Appendix. The transverse-momentum filter of a gate barrier

Model and conventions

A planar barrier occupies 0 < z < t between two identical electrodes. The electrons are independent, and each region has one parabolic band with its minimum at zero wave vector. In the electrodes the band bottom is the zero of energy and the effective mass is m. In the barrier the band edge lies at U_b and the effective mass is m_b. Both masses are positive and isotropic, and U_b is constant, unless a problem states otherwise. The envelope function obeys

−(ħ²/2) ∇·[(1/m(z)) ∇ψ] + U(z) ψ = E ψ,   (1)

where m(z) and U(z) take the values of the region containing z. At each interface ψ and (1/m(z)) ∂ψ/∂z are continuous.

There is no inelastic scattering, so the total energy E is conserved. The structure is invariant under translations along the interfaces, so the transverse momentum ħk_t is conserved as well. The symbol k_t denotes the two-dimensional transverse wave vector in a scalar product and in the area element d²k_t, and its magnitude elsewhere.

The energy lies in the range 0 < E < U_b, and φ = U_b − E is the barrier height measured from it. Two wave numbers belong to this energy:

k₀ = √(2mE)/ħ,   κ₀ = √(2m_b φ)/ħ.   (2)

The transmission T(k_t) is the ratio of transmitted to incident flux along z at fixed E. The elementary charge e is positive, h = 2πħ, and the exponential function is written exp.

Problem 1. The decay constant at fixed total energy

Reduce Eq. (1) to one dimension. Find the longitudinal wave number in the electrodes and the decay constant in the barrier as functions of k_t at fixed E. Compare with the decay constant at fixed longitudinal energy.

Solution. Insert ψ = f(z) exp(i k_t·ρ), where ρ is the position in the plane of the interfaces. Within each region the transverse derivatives give the energy ħ²k_t²/(2m(z)), so that

f″ = −(2mE/ħ² − k_t²) f   in the electrodes,

f″ = (2m_b φ/ħ² + k_t²) f   in the barrier.

The solutions are exp(±ikz) in the electrodes and exp(±κz) in the barrier, with

k² = k₀² − k_t²,   κ² = κ₀² + k_t².   (3)

The electrodes carry propagating states on the disc k_t < k₀. Over this disc κ increases with k_t, because the transverse motion raises the effective band edge of the barrier by ħ²k_t²/(2m_b). The mass in this energy cancels the mass that converts an energy into κ². The coefficient of k_t² in κ² is therefore 1 for any isotropic barrier mass.

If the longitudinal energy in the electrode, E_z = E − ħ²k_t²/(2m), is held fixed instead, substitution in Eq. (3) gives

κ² = 2m_b(U_b − E_z)/ħ² + (1 − m_b/m) k_t².

For equal masses this does not depend on k_t. The dependence on k_t thus differs according to which energy is fixed, and all that follows refers to fixed total energy.

Problem 2. Transmission of the rectangular barrier

Calculate T(k_t). Write it as a prefactor times exp(−2κt), and bound the remaining factor.

Solution. The matching conditions contain the ratio

η = (κ/m_b)/(k/m) = mκ/(m_b k).   (4)

Take f = exp(ikz) + r exp(−ikz) for z < 0 and f = τ exp[ik(z − t)] for z > t. The barrier solution that satisfies both conditions at z = t is

f = τ [cosh κ(z − t) + (i/η) sinh κ(z − t)].

The two conditions at z = 0 then read

1 + r = τ [cosh κt − (i/η) sinh κt],

1 − r = τ [cosh κt + iη sinh κt].

Their sum eliminates r and gives 1/τ = cosh κt + (i/2)(η − 1/η) sinh κt. The velocities in the two electrodes are equal, so T = |τ|². With cosh² κt = 1 + sinh² κt,

T = 1/[1 + (1/4)(η + 1/η)² sinh² κt].   (5)

Equation (5), with k and κ from Eq. (3), is called the full transmission below.

Put ε = exp(−2κt), so that 4 sinh² κt = (1 − ε)²/ε. Equation (5) becomes

T = P ε/[1 + (P − 2)ε + ε²],   P = 16η²/(1 + η²)².   (6)

Since 1 + η² ≥ 2η, the prefactor satisfies 0 < P ≤ 4. The denominator in Eq. (6) therefore lies between (1 − ε)² and (1 + ε)². Since κ ≥ κ₀, we also have ε ≤ exp(−2κ₀t) on the whole disc. For an opaque barrier, defined by κ₀t ≫ 1, it follows that T = P exp(−2κt) with a relative error of order exp(−2κ₀t), uniformly in k_t.

Problem 3. The Gaussian filter

Define the dimensionless variables

s = 2κ₀t,   x = t k_t²/κ₀.

Find ln[T(k_t)/T(0)] through order 1/s when t grows at fixed x, with the energy and the band parameters held fixed. Give the leading form and the conditions under which it holds.

Solution. Let δ = κ − κ₀, and let P₀ and η₀ be the values of P and η at k_t = 0. By Problem 2,

ln[T(k_t)/T(0)] = −2tδ + ln(P/P₀),

up to terms of order exp(−s). We treat the two terms in turn.

Equation (3) gives k_t² = 2κ₀δ + δ². Multiplication by t/κ₀ yields the identity

2tδ = t k_t²/κ₀ − tδ²/κ₀.   (7)

The first term on the right is x. For the second, note that δ = k_t²/(κ + κ₀) ≤ k_t²/(2κ₀). Hence

0 ≤ tδ²/κ₀ ≤ t k_t⁴/(4κ₀³) = x²/(2s).

At fixed x the ratio k_t²/κ₀² = 2x/s tends to zero, so κ + κ₀ tends to 2κ₀ and tδ²/κ₀ = x²/(2s) + O(1/s²).

The prefactor depends on k_t through η². Equations (3), (4) and (6) give

d ln P/d ln η² = (1 − η²)/(1 + η²),   d ln η²/d(k_t²) = 1/κ² + 1/k².   (8)

The first derivative has modulus below 1. Integrating the second from 0 to k_t² therefore gives the bound

|ln(P/P₀)| ≤ ln(1 + k_t²/κ₀²) − ln(1 − k_t²/k₀²),

which does not contain the thickness. To first order in k_t², Eq. (8) gives ln(P/P₀) = βk_t²/κ₀² = 2βx/s, where

β = [(1 − η₀²)/(1 + η₀²)] (1 + κ₀²/k₀²).   (9)

Adding the two contributions,

ln[T(k_t)/T(0)] = −x + (x²/2 + 2βx)/s + O(1/s²).   (10)

The leading term is a Gaussian in the transverse wave vector:

T(k_t) ≈ T(0) exp(−t k_t²/κ₀).   (11)

The bounds above show that Eq. (11) holds when κ₀t ≫ 1, k_t ≪ κ₀, k_t ≪ k₀ and t k_t⁴ ≪ 4κ₀³. The Gaussian falls by the factor exp(−1) at k_t² = κ₀/t. For k_t² of this order the four conditions reduce to two:

κ₀t ≫ 1   and   k₀² ≫ κ₀/t.

The first makes the filter narrow compared with κ₀, and the second makes it narrow compared with the disc of electrode states.

Problem 4. The supply of transverse states

Find the flux that a filled electrode sends onto the barrier per unit energy and per unit area of the k_t plane. Use it to define the mean of k_t² over the transmitted electrons and to express the conductance per unit area at zero temperature and vanishing bias.

Solution. With two spin directions, the number of states per unit volume in the element d²k_t dk is 2 d²k_t dk/(2π)³. Each state moves towards the barrier with velocity (1/ħ) ∂E/∂k. At fixed k_t the product of this velocity and dk is dE/ħ. The incident number of electrons per unit area and time is therefore

dΦ = (2/h) dE d²k_t/(2π)².   (12)

The velocity has cancelled against the density of longitudinal states. At fixed energy, equal areas of the k_t plane receive equal flux, and this is the meaning of a uniform supply.

Let the supply be uniform on a disc of radius k_c ≤ k₀ and zero outside it. The filled electrode corresponds to k_c = k₀. The transmitted flux is T dΦ. Because T depends on the magnitude of k_t and not on its direction, the angular integration replaces d²k_t by π d(k_t²). Counting each transmitted electron once, we obtain

⟨k_t²⟩ = ∫ k_t² T d(k_t²) / ∫ T d(k_t²),   (13)

where both integrals run over 0 ≤ k_t² ≤ k_c².

At zero temperature a small bias V opens an energy window of width eV at the Fermi energy E_F. Within this window the states incident from one electrode are filled and those incident from the other are empty. Below it the two opposite fluxes cancel. Multiply Eq. (12) by eT, put dE = eV, integrate over the disc and divide by V. The conductance per unit area is

g = [e²/(2πh)] ∫ T d(k_t²),   (14)

with E = E_F and k_c = k₀.

Problem 5. The mean squared transverse wave number

Evaluate Eqs. (13) and (14) with the Gaussian filter. Find the limits of a wide and of a narrow supply. For the wide supply, give the mean transverse energy and the angular spread in the electrode.

Solution. In the variable x the edge of the supply lies at X = t k_c²/κ₀. The two integrals needed, both from 0 to X, are

∫ exp(−x) dx = 1 − exp(−X),

∫ x exp(−x) dx = 1 − (1 + X) exp(−X).

The normalised distribution of the transmitted electrons is thus

p(x) = exp(−x)/[1 − exp(−X)],   0 ≤ x ≤ X.   (15)

The factor T(0) cancels in Eq. (13), which gives

⟨k_t²⟩ = (κ₀/t) [1 − X/(exp X − 1)].   (16)

For a narrow supply, X ≪ 1, the bracket tends to X/2 and ⟨k_t²⟩ tends to k_c²/2. This is the mean over the incident disc, so the barrier leaves the distribution unchanged at leading order.

For a wide supply, X ≫ 1, the second term in the bracket decays as X exp(−X), and

⟨k_t²⟩ = κ₀/t.   (17)

The radius of the supply and the electrode mass have both dropped out. By Eq. (2) the mean is proportional to √(m_b φ)/t. Rotational symmetry gives each Cartesian component of k_t zero mean and variance κ₀/(2t). By Eq. (15), the fraction of the transmitted electrons with x below a value x₁ is 1 − exp(−x₁).

The mean transverse kinetic energy in the electrode is

⟨E_t⟩ = ħ²κ₀/(2mt) = (m_b/m) φ/(κ₀t).

The angle θ between the electron's velocity in the electrode and the normal obeys sin θ = k_t/k₀. For the filled electrode X = t k₀²/κ₀, and so ⟨sin²θ⟩ = 1/X.

In the same limit the integral in Eq. (14) equals T(0) κ₀/t, and the Gaussian value of the conductance is

g_G = e² κ₀ T(0)/(2πht).   (18)

This is the conductance of a disc of area πκ₀/t in the k_t plane on which every state has the transmission T(0). That disc covers the fraction 1/X of the supply.

Problem 6. The first correction in 1/(κ₀t)

For the filled electrode, show that Eq. (17) is the leading term of the mean taken with the full transmission, and find the next term. Treat first the exponential factor by itself, with constant prefactor and unbounded supply, and then include the prefactor.

Solution. Define the moments

I_n = ∫ xⁿ [T(k_t)/T(0)] dx,   n = 0, 1,

taken over the supply. Equations (13) and (14) become ⟨k_t²⟩ = (κ₀/t) I₁/I₀ and g = g_G I₀. Change to the variable v = 2tδ, in which the exponential factor is exp(−v) without approximation. Equation (7) gives

x = v + v²/(2s),   dx = (1 + v/s) dv.   (19)

With constant prefactor and unbounded supply, v runs from 0 to ∞. The integral of vⁿ exp(−v) over this range is n!, so

I₀ = ∫ (1 + v/s) exp(−v) dv = 1 + 1/s,

I₁ = ∫ [v + 3v²/(2s) + v³/(2s²)] exp(−v) dv = 1 + 3/s + 3/s².

Their ratio gives

⟨k_t²⟩ = (κ₀/t) (s² + 3s + 3)/[s(s + 1)].   (20)

The factor multiplying κ₀/t exceeds 1 and expands as 1 + 2/s + O(1/s²). The mean is raised because κ grows more slowly than linearly in k_t², so that exp(−2tδ) lies above the Gaussian, as Eq. (7) shows.

Now restore the prefactor and the edge of the disc. By Problem 2, replacing the denominator of Eq. (6) by 1 changes the moments by a relative amount of order exp(−s). Apart from powers of t, each moment is then an integral of exp(−2tδ) times a bounded function of δ that is smooth at δ = 0, over a finite range that does not depend on t. These are the conditions of Watson's lemma. For large t the function may therefore be expanded about δ = 0 and integrated term by term up to infinity.

By Problem 3 and Eq. (19), P/P₀ = 1 + 2βv/s + O(1/s²). The new term adds 2β/s to I₀ and 4β/s to I₁:

I₀ = 1 + (1 + 2β)/s + O(1/s²),

I₁ = 1 + (3 + 4β)/s + O(1/s²).

The ratio is 1 + 2(1 + β)/s to this order. With s = 2κ₀t, the first-order results are

⟨k_t²⟩ ≈ (κ₀/t) [1 + (1 + β)/(κ₀t)],   (21)

g ≈ g_G [1 + (1 + 2β)/(2κ₀t)].   (22)

The terms omitted from the brackets are of order 1/(κ₀t)². Thus t⟨k_t²⟩/κ₀ tends to 1 as the barrier thickens, which establishes Eq. (17) for the full transmission. The electrode parameters first enter the mean at relative order 1/(κ₀t), through β.

Problem 7. Graded, layered and anisotropic barriers

(a) Let the isotropic barrier have a position-dependent decay constant κ₀(z) at k_t = 0, with a positive minimum κ_min. Suppose that |dκ₀/dz| ≪ κ₀² within each layer, and take T proportional to the WKB factor exp(−2∫κ dz) with a prefactor independent of k_t. Find the filter and the mean for a wide uniform supply. Evaluate them for two layers and for a linearly sloping band edge.

(b) Return to the rectangular barrier, and give it a mass m_z along the normal and a mass m_∥ in the plane. Find the leading form of the mean.

Solution. (a) Equation (3) holds at each z in the form κ(z)² = κ₀(z)² + k_t². The argument that led to Eq. (7) applies to each slice dz. Integration across the barrier gives

T(k_t) ≈ T(0) exp(−Λk_t²),   Λ = ∫ dz/κ₀(z).   (23)

The remainder in the exponent lies between 0 and k_t⁴ ∫ dz/(4κ₀³), which is at most Λk_t⁴/(4κ_min²). At k_t² = 1/Λ this bound equals 1/(4Λκ_min²), so the Gaussian holds across its width when Λκ_min² ≫ 1. Problem 5 then applies with t/κ₀ replaced by Λ, and a supply with Λk_c² ≫ 1 gives ⟨k_t²⟩ = 1/Λ.

For an interface layer and an oxide with thicknesses t_i and t_ox and decay constants κ_i and κ_ox,

Λ = t_i/κ_i + t_ox/κ_ox.

The reciprocals of the mean values of k_t² belonging to the separate layers therefore add.

For a single layer with a linearly sloping band edge, κ₀(z)² varies linearly from κ₁² at z = 0 to κ₂² at z = t. Then dz = 2tκ₀ dκ₀/(κ₂² − κ₁²), so that Λ = 2t(κ₂ − κ₁)/(κ₂² − κ₁²) = 2t/(κ₁ + κ₂). The mean is

⟨k_t²⟩ = (κ₁ + κ₂)/(2t).   (24)

It reduces to Eq. (17) when the slope vanishes.

(b) The transverse motion now raises the band edge by ħ²k_t²/(2m_∥), whereas m_z converts energy into κ². Hence κ² = κ₀² + (m_z/m_∥) k_t², with κ₀² = 2m_z φ/ħ². Expanding the exponent as in Problem 3 gives the filter exp[−(m_z/m_∥) t k_t²/κ₀]. For an opaque barrier and a supply wide compared with this filter,

⟨k_t²⟩ = (m_∥/m_z) κ₀/t.

Isotropy is thus the premise that sets the coefficient in Eq. (17) to 1.

Problem 8. An Al/Al₂O₃/Al junction

Model an Al/Al₂O₃/Al junction with an oxide 2 nm thick at zero temperature. Take both electrodes as Al(100), with the compiled work function W = 4.31 eV (Tran 2019). Describe them by a parabolic band with an assumed Fermi energy E_F = 12 eV and an assumed mass ratio m/mₑ = 1, where mₑ is the free-electron mass. For the oxide assume an electron affinity χ = 2 eV and an isotropic mass m_b = 0.4 mₑ. Assume also that the vacuum levels align without an interface dipole and that the unbiased barrier is rectangular, so that φ = W − χ at the Fermi energy. All results below belong to this model.

(a) Find the scales of the problem and check the conditions of Problem 3.

(b) Find the width of the filter, and compare the Gaussian with the full transmission.

(c) Compare Eqs. (17) and (21) with the mean taken with the full transmission, also for oxides 1 nm and 4 nm thick.

(d) Find the conductance per unit area.

(e) Find the mean for electrons at the Fermi energy of the emitting electrode under a bias V = 1 V, taking the field in the oxide as uniform.

Solution. (a) The barrier height is φ = 2.31 eV. Equation (2) with E = E_F gives

κ₀ = 4.92 nm⁻¹,   k₀ = 17.7 nm⁻¹.

The two parameters that control the Gaussian form are

κ₀t = 9.85,   X = t k₀²/κ₀ = 128.

Both are large compared with 1, so the barrier is opaque and the supply is wide. The term X/(exp X − 1) in Eq. (16) equals 3.6 × 10⁻⁵⁴. Equations (4), (6) and (9) give η₀ = 0.694, P₀ = 3.51 and β = 0.377. The transmission at normal incidence, from Eq. (5), is T(0) = 9.78 × 10⁻⁹.

(b) Equation (17) gives

⟨k_t²⟩ = κ₀/t = 2.46 nm⁻²,

and the root-mean-square transverse wave number is 1.57 nm⁻¹. The mean transverse energy in the electrode is 93.8 meV. The incident flux, whose mean of k_t² is k₀²/2, carries a mean transverse energy E_F/2 = 6.0 eV. The angle at which sin²θ equals its transmitted mean 1/X is 5.07°. In the Gaussian form, 95.0 percent of the transmitted electrons have x < 3, a region that covers 2.3 percent of the supply disc.

The full transmission of Eq. (5) compares with Eq. (11) as follows.

x | k_t (nm⁻¹) | Gaussian T/T(0) | full T/T(0)
1 | 1.57 | 0.368 | 0.390
2 | 2.22 | 0.135 | 0.158
3 | 2.72 | 0.0498 | 0.0660
4 | 3.14 | 0.0183 | 0.0284

The full value exceeds the Gaussian in each row, and the ratio of the two grows from row to row. This agrees with Eq. (10), in which both terms of order 1/s are positive for β > 0.

The full transmission of Eq. (5) is compared with the Gaussian of Eq. (11) in the figure, which shows T/T(0) against x for oxides 1 nm, 2 nm and 4 nm thick, at fixed κ₀ = 4.92 nm⁻¹, k₀ = 17.7 nm⁻¹ and η₀ = 0.694. On the logarithmic scale the Gaussian is the same straight line for every thickness. The full curves lie above it, depart from it further as x grows, and approach it at fixed x as the oxide thickens.

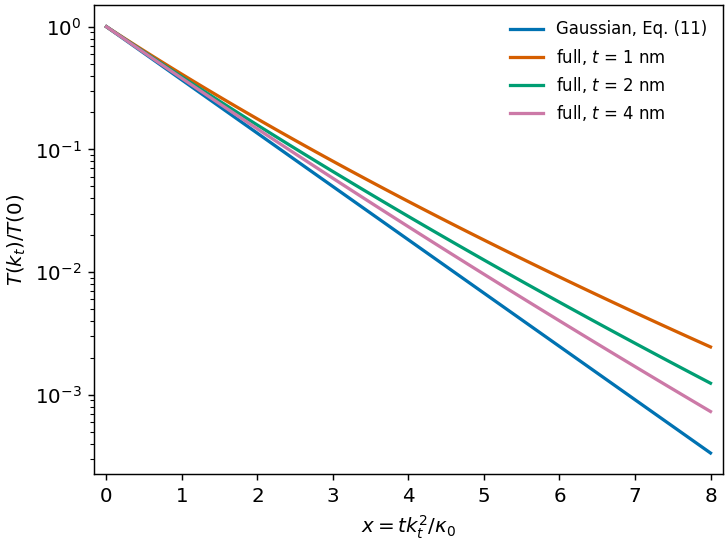

(c) The full mean follows from numerical integration of Eq. (13) with Eq. (5) over the disc k_t < k₀. The last three columns give ⟨k_t²⟩ in nm⁻².

t (nm) | κ₀t | Eq. (17) | Eq. (21) | full
1 | 4.92 | 4.92 | 6.30 | 6.18
2 | 9.85 | 2.46 | 2.81 | 2.80
4 | 19.7 | 1.23 | 1.32 | 1.32

The full mean exceeds κ₀/t by 25, 14 and 6.9 percent in the three rows, so the excess falls as the oxide thickens. At 2 nm the first-order correction of Eq. (21) consists of 10.2 percent from the curvature of κ as a function of k_t² and 3.8 percent from the prefactor. With both included, Eq. (21) agrees with the full mean to within 2 percent at this thickness.

(d) For the 2 nm oxide, Eq. (18) gives g_G = 14.8 S/cm². The correction of Eq. (22) raises this to 16.2 S/cm², and integration of Eq. (14) with the full transmission gives 16.1 S/cm². Assigning T(0) to every state of the supply disc would give X g_G = 1900 S/cm². The dependence of the transmission on k_t thus lowers the conductance by a factor of 118.

(e) The barrier height seen by these electrons falls linearly from φ at the emitting interface to φ − eV = 1.31 eV at the other. It stays positive, so the oxide contains no turning point. The decay constants at the two ends are κ₁ = 4.92 nm⁻¹ and κ₂ = 3.71 nm⁻¹. The ratio |dκ₀/dz|/κ₀² is largest at the lower end, where it equals (κ₁² − κ₂²)/(2tκ₂³) = 0.051. In addition Λκ₂² = 6.37 and Λk₀² = 146, so the conditions of Problem 7 are met.

Equation (24) gives ⟨k_t²⟩ = 2.16 nm⁻², against the leading-order value κ₀/t = 2.46 nm⁻² of the unbiased junction. At this energy the bias narrows the filter of the 2 nm oxide, reducing the root-mean-square transverse wave number of the transmitted electrons from 1.57 nm⁻¹ to 1.47 nm⁻¹.